# How far to trust the parabola

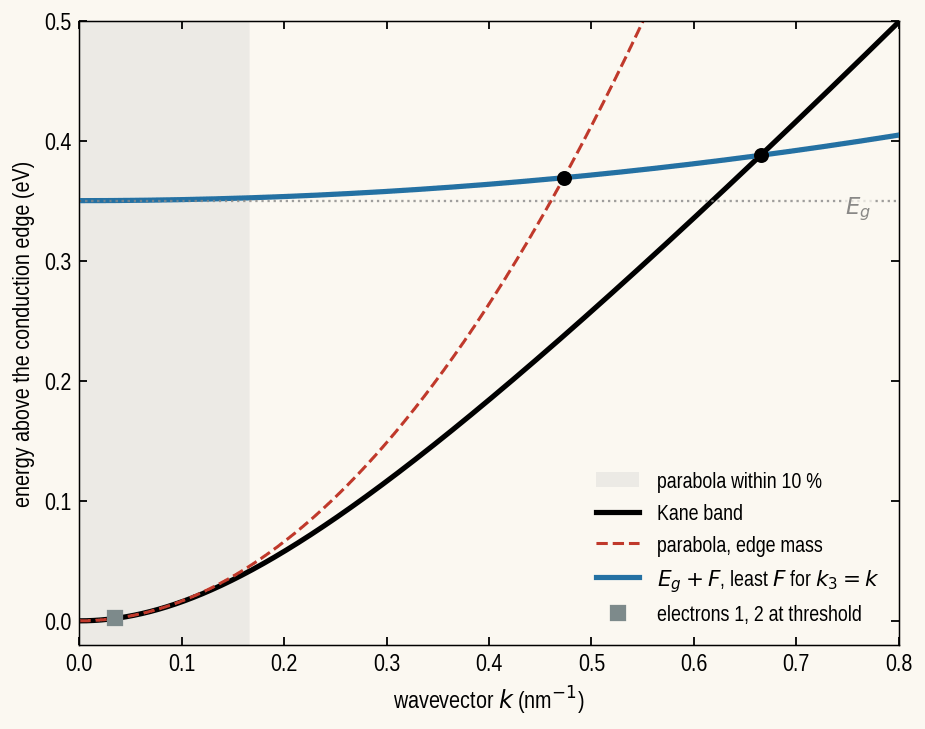

An electron moving freely has an energy proportional to the square of its momentum. Plotted, that is a parabola. Electrons in a semiconductor often get the same formula, with an adjusted mass. How fast may they move before it fails?

The black curve comes from a model that includes the neighbouring energy bands, with rough values for indium arsenide at room temperature. The dashed red curve is the simple formula. The horizontal axis, the wavevector $k$, is momentum divided by $\hbar$.

In the grey strip the parabola is at most 10 % too high. Follow the black curve to the strip's right-hand edge and read across: the formula holds to this accuracy up to about 0.04 eV, roughly a ninth of the energy gap $E_g$ (dotted line). Beyond that, the black curve straightens while the parabola keeps steepening. Motion mixes the electron's state with states on the other side of the gap. While this mixing is weak, it raises the energy as $k^2$; once it is strong, the rise is closer to proportional to $k$.

**One collision, two verdicts**

Sometimes two electrons collide and one drops across the gap into a vacancy, handing its energy to the other. The two slow electrons start at the grey square, where the curves coincide. The parabola serves them well. The electron that is thrown upwards gains more than the whole gap, and there the parabola fails.

This matters because momentum must balance too. The blue curve shows the gap plus $F$, the least energy of motion that the two electrons and the vacancy must bring if the fast electron is to leave with wavevector $k$. The collision first becomes possible where the blue curve meets the fast electron's own energy curve. The black dots mark this meeting point for each formula.

Read the wavevectors of the two dots, divide the larger by the smaller, and square the result. Because $F$ grows almost exactly as $k^2$, this is the factor by which the parabola underestimates the energy needed. You can check it another way: compare the heights of the dots above the dotted line.

The answer is close to two. The true band gives the fast electron less energy for its momentum, so it must leave with more momentum. Most of that comes from the heavy, sluggish vacancy, which has to be moving faster from the start.

So for this material, use the parabola for electrons up to about $k = 0.17\ \text{nm}^{-1}$, or 0.04 eV, if 10 % is good enough. In a collision, apply that test to every electron involved, including the one that leaves.